\section{Peak temperature of a heated silicon-on-insulator film: limits and scaling}

\subsection{Model and solution}

A gated diode carrying a discharge current is modelled as a silicon film of thickness $t_s$ and conductivity $k_s$, lying on an oxide of thickness $t_o$ and conductivity $k_o$. The premises are:
\begin{itemize}
\item the power per volume $p$ is uniform and held until the temperature is steady;
\item the film temperature varies only along $x$, from one end sink at $x=-L/2$ to the other at $x=L/2$;
\item heat crosses the oxide vertically to a substrate at fixed temperature, and none leaves through the top;
\item the ends are ideal sinks at the substrate temperature, interfaces have no thermal resistance, and conductivities are constant.
\end{itemize}
Let $\theta(x)$ be the temperature rise above the substrate. The heat balance per unit film area is
\begin{equation}
k_s t_s\,\theta'' - \frac{k_o}{t_o}\,\theta + p\,t_s = 0, \qquad \theta(\pm L/2)=0 .
\end{equation}
Dividing by $k_s t_s$ leaves $p/k_s$ and one length,
\begin{equation}
\lambda=\sqrt{\frac{k_s t_s t_o}{k_o}} .
\end{equation}
The even solution that vanishes at the ends has its peak at $x=0$:
\begin{equation}
\theta(x)=\theta_\infty\left[1-\frac{\cosh(x/\lambda)}{\cosh u}\right],\qquad
\theta_m=\theta_\infty\left(1-\frac{1}{\cosh u}\right),
\end{equation}
with
\begin{equation}
\theta_\infty=\frac{p\,t_s t_o}{k_o}=\frac{p\lambda^2}{k_s},\qquad u=\frac{L}{2\lambda}.
\end{equation}

\subsection{Dimensional analysis}

The reduced problem relates four quantities: $\theta_m$ (K), $p/k_s$ (K/m$^2$), $L$ (m) and $\lambda$ (m). Two independent dimensions, temperature and length, leave two groups, so
\begin{equation}
\frac{k_s\theta_m}{p\lambda^2}=F(u),\qquad F(u)=1-\frac{1}{\cosh u}.
\end{equation}
Five parameters, $L$, $k_s$, $t_s$, $k_o$ and $t_o$, thus select the regime through $u$ alone.

\subsection{The two limits and their corrections}

\textbf{End-sink limit, $u\ll1$.} From $1/\cosh u=1-u^2/2+5u^4/24-\dots$,
\begin{equation}
\theta_m=\frac{pL^2}{8k_s}\left[1-\frac{5}{48}\,\frac{k_oL^2}{k_s t_s t_o}+\dots\right].
\end{equation}
The leading term contains no oxide property; the correction is the heat lost through the oxide.

\textbf{Oxide limit, $u\gg1$.} From $1/\cosh u=2e^{-u}-2e^{-3u}+\dots$,
\begin{equation}
\theta_m=\frac{p\,t_s t_o}{k_o}\left[1-2\exp\left(-\frac{L}{2}\sqrt{\frac{k_o}{k_s t_s t_o}}\right)+\dots\right].
\end{equation}
Here $L$ and $k_s$ enter through the exponential correction.

Both leading terms are upper bounds. The second is one because $1/\cosh u>0$. For the first, let $w=p(L^2/4-x^2)/(2k_s)$ be the rise without oxide loss. Then $(w-\theta)''=-\theta/\lambda^2<0$ inside the film, and $w-\theta$ vanishes at the ends, so $w>\theta$ between them.

\subsection{Where the crossovers lie}

The leading terms are equal at $u^2/2=1$, or
\begin{equation}
L_c=2\sqrt2\,\lambda .
\end{equation}
Solving the same condition for each parameter, with the others and $p$ fixed, gives the table. Its last column uses a model diode with $t_s=$ 70 nm, $t_o=$ 150 nm and assumed values $L=$ 1000 nm, $k_s=$ 40 W/(m\,K), $k_o=$ 1.4 W/(m\,K).

\begin{center}
\begin{tabular}{lllll}
\hline
Parameter & Small value & Large value & Crossover & Model diode\\
\hline
$L$ & end-sink & oxide & $\sqrt{8k_st_st_o/k_o}$ & 1550 nm\\
$t_o$ & oxide & end-sink & $k_oL^2/(8k_st_s)$ & 62.5 nm\\
$t_s$ & oxide & end-sink & $k_oL^2/(8k_st_o)$ & 29.2 nm\\
$k_s$ & oxide & end-sink & $k_oL^2/(8t_st_o)$ & 16.7 W/(m\,K)\\
$k_o$ & end-sink & oxide & $8k_st_st_o/L^2$ & 3.36 W/(m\,K)\\
\hline
\end{tabular}
\end{center}

The crossover has a width. The leading fractional correction reaches $\varepsilon$ at
\begin{equation}
L_1=\lambda\sqrt{\frac{48\,\varepsilon}{5}},\qquad L_2=2\lambda\ln\frac{2}{\varepsilon},
\end{equation}
in the end-sink and oxide expansions respectively.

The peak rise $\theta_m/\theta_\infty$ is plotted against the film length $L$ for the model diode, with $t_s=$ 70 nm, $t_o=$ 150 nm, $k_s=$ 40 W/(m\,K) and $k_o=$ 1.4 W/(m\,K) held fixed. The full result stays below both leading terms and bends gradually from one to the other. At $L_c$, where they meet, it is only 0.54 of their common value.

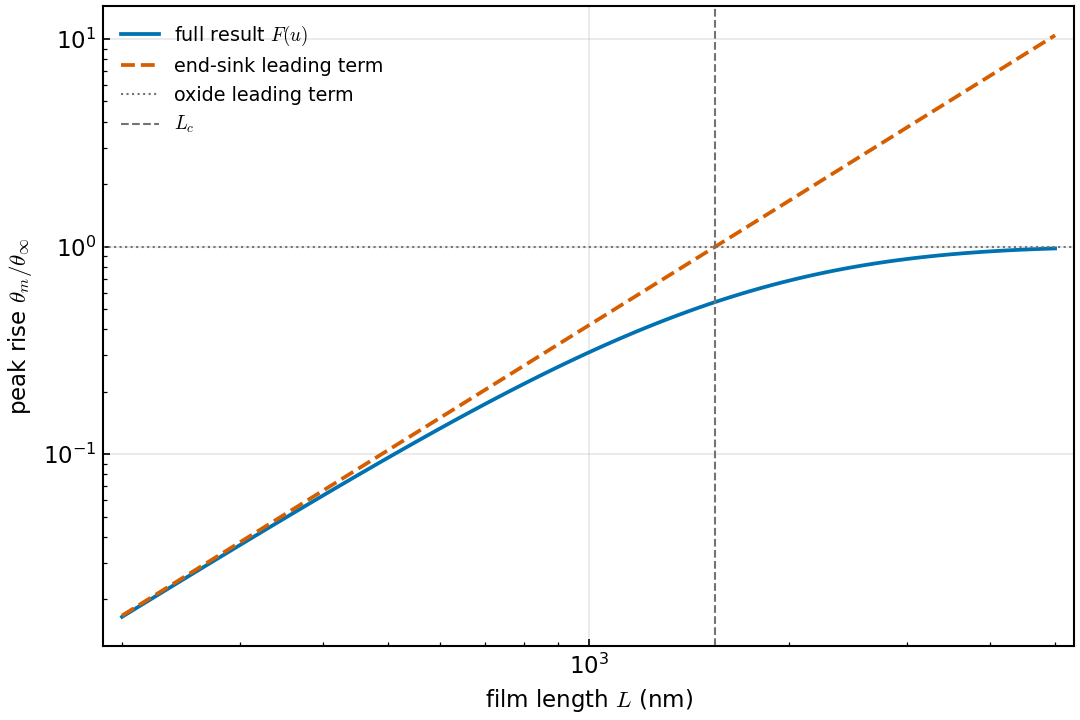

\subsection{Local exponents}

Between the limits, the logarithmic slope of $F$ replaces a fixed power law:
\begin{equation}
s(u)=\frac{d\ln F}{d\ln u}=\frac{u\coth(u/2)}{\cosh u}.
\end{equation}
At fixed $p$, the local exponents of $\theta_m$ are $s$ for $L$, $-s/2$ for $k_s$, $1-s/2$ for $t_s$ and $t_o$, and $-(1-s/2)$ for $k_o$.

The slope falls steadily from 2 to 0. Indeed,
\begin{equation}
\frac{d\ln s}{du}=\frac1u-\frac1{\sinh u}-\tanh u<0,
\end{equation}
because $\sinh u<u\cosh u$ gives $\sinh u-u<u(\cosh u-1)<u\sinh u\tanh u$.

\subsection{Fixed power instead of fixed power density}

Let the power per unit device width, $P'=p\,t_sL$, be fixed. Then
\begin{equation}
\theta_m=\frac{P't_o}{k_oL}\,F(u),
\end{equation}
and the exponent of $L$ becomes $s-1$. The peak rise grows as $P'L/(8k_st_s)$ for short films and falls as $P't_o/(k_oL)$ for long ones. Since $s$ decreases steadily, there is one maximum, at $s=1$: $u=$ 1.51, or $L=$ 3.01 $\lambda$.

\subsection{Numbers for the model diode}

With an assumed power density of 10¹⁷ W/m$^3$:
\begin{itemize}
\item The healing length is $\lambda=$ 548 nm, so $u=$ 0.913. The oxide-limit rise is $\theta_\infty=$ 750 K, and the peak rise is $\theta_m=$ 231 K.
\item For $\varepsilon=$ 10\,\%, $L_1=$ 537 nm and $L_2=$ 3280 nm. The diode lies between them, so the full $F(u)$ is used.
\item The slope is $s=$ 1.48. The exponent of $k_s$ is −0.739 and that of $t_o$ is 0.261: a small fractional change in film conductivity shifts the peak more than the same change in oxide thickness.
\item At $L=$ 300 nm, the corrected end-sink formula gives 27.2 K against 27.3 K from the full result. At $L=$ 5000 nm, the corrected oxide formula gives 734 K against 734 K.
\item The diode dissipates $P'=$ 7000 W/m. At this fixed power, lengthening the film raises the peak until $L=$ 1650 nm, where it reaches 262 K; further lengthening lowers it.
\end{itemize}